# Valley–orbit splitting from a stress curve

The contact hyperfine coupling $A$ of a donor in silicon falls when stress along [100] shifts the two $x$ valleys by $\delta$ relative to the other four. How quickly it falls depends on the zero-stress splitting $W$ between the donor's $A_1$ ground state and its $E$ doublet. No axis shows $W$, but one crossing gives it.

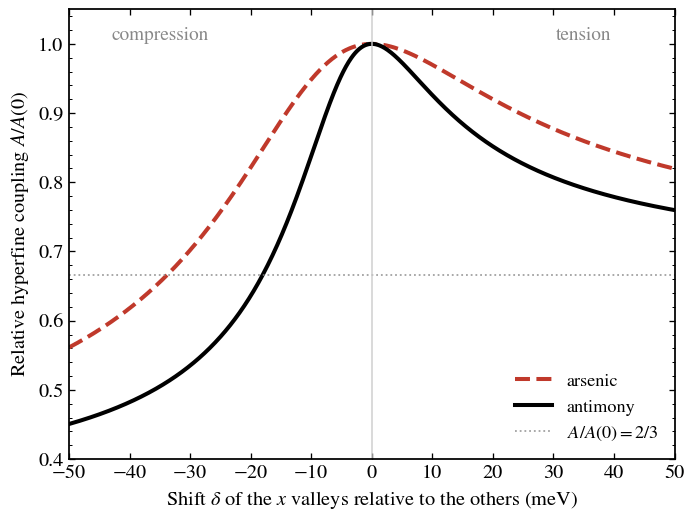

The curves are calculated for the ground state, with an envelope that stress leaves unchanged. Only $A_1$ has density at the nucleus, so the relative coupling is the weight of $A_1$ in the stressed state:

$$\frac{A}{A(0)}=\frac12\left[1+\frac{W+\delta/3}{\sqrt{W^2+2W\delta/3+\delta^2}}\right].$$

On the dotted line this equals $2/3$, so the fraction in brackets must be $1/3$. Squaring gives

$$9\left(W+\frac{\delta}{3}\right)^2=W^2+\frac{2W\delta}{3}+\delta^2 .$$

The $\delta^2$ terms cancel, leaving

$$W=-\frac23\,\delta_{2/3},$$

where $\delta_{2/3}$ is the shift at the crossing.

**Antimony.** The solid curve meets the dotted line at $\delta_{2/3}=-18.0\pm0.5$ meV. Hence

$$W_{\mathrm{Sb}}=12.0\pm0.3\ \text{meV}.$$

**Arsenic.** Read the dashed crossing and apply the same factor. The curve is shallower there, so allow $\pm1$ meV in position, or $\pm0.7$ meV in $W$. The splitting should come out a little under twice that of antimony.

**A check on the tension side.** Reflect each crossing through $\delta=0$ and read the height of the same curve there. With $\delta=+3W/2$, the formula gives

$$\frac{A}{A(0)}=\frac12\left(1+\frac{1.5}{\sqrt{4.25}}\right)=0.86$$

for either donor, whatever its $W$. A misplaced crossing would spoil the agreement, though this test is less sharp: the antimony curve is about 2.6 times less steep at the reflected point than at the crossing.

The crossing also fixes the wavefunction. Each $x$ valley has amplitude $2/3$ and each of the other four has $1/6$, so the $x$ pair holds $8/9$ of the population. The amplitudes sum to 2, and $2^2/6$ returns the coupling ratio of $2/3$. Strong tension approaches the same ratio with the $x$ pair empty and the other four valleys equally filled. The coupling alone therefore cannot identify the valley population; the sign of the stress is needed too.

For a measured curve, the quoted errors would cover reading alone. Stress also changes the donor envelope, which would add a systematic error to $W$.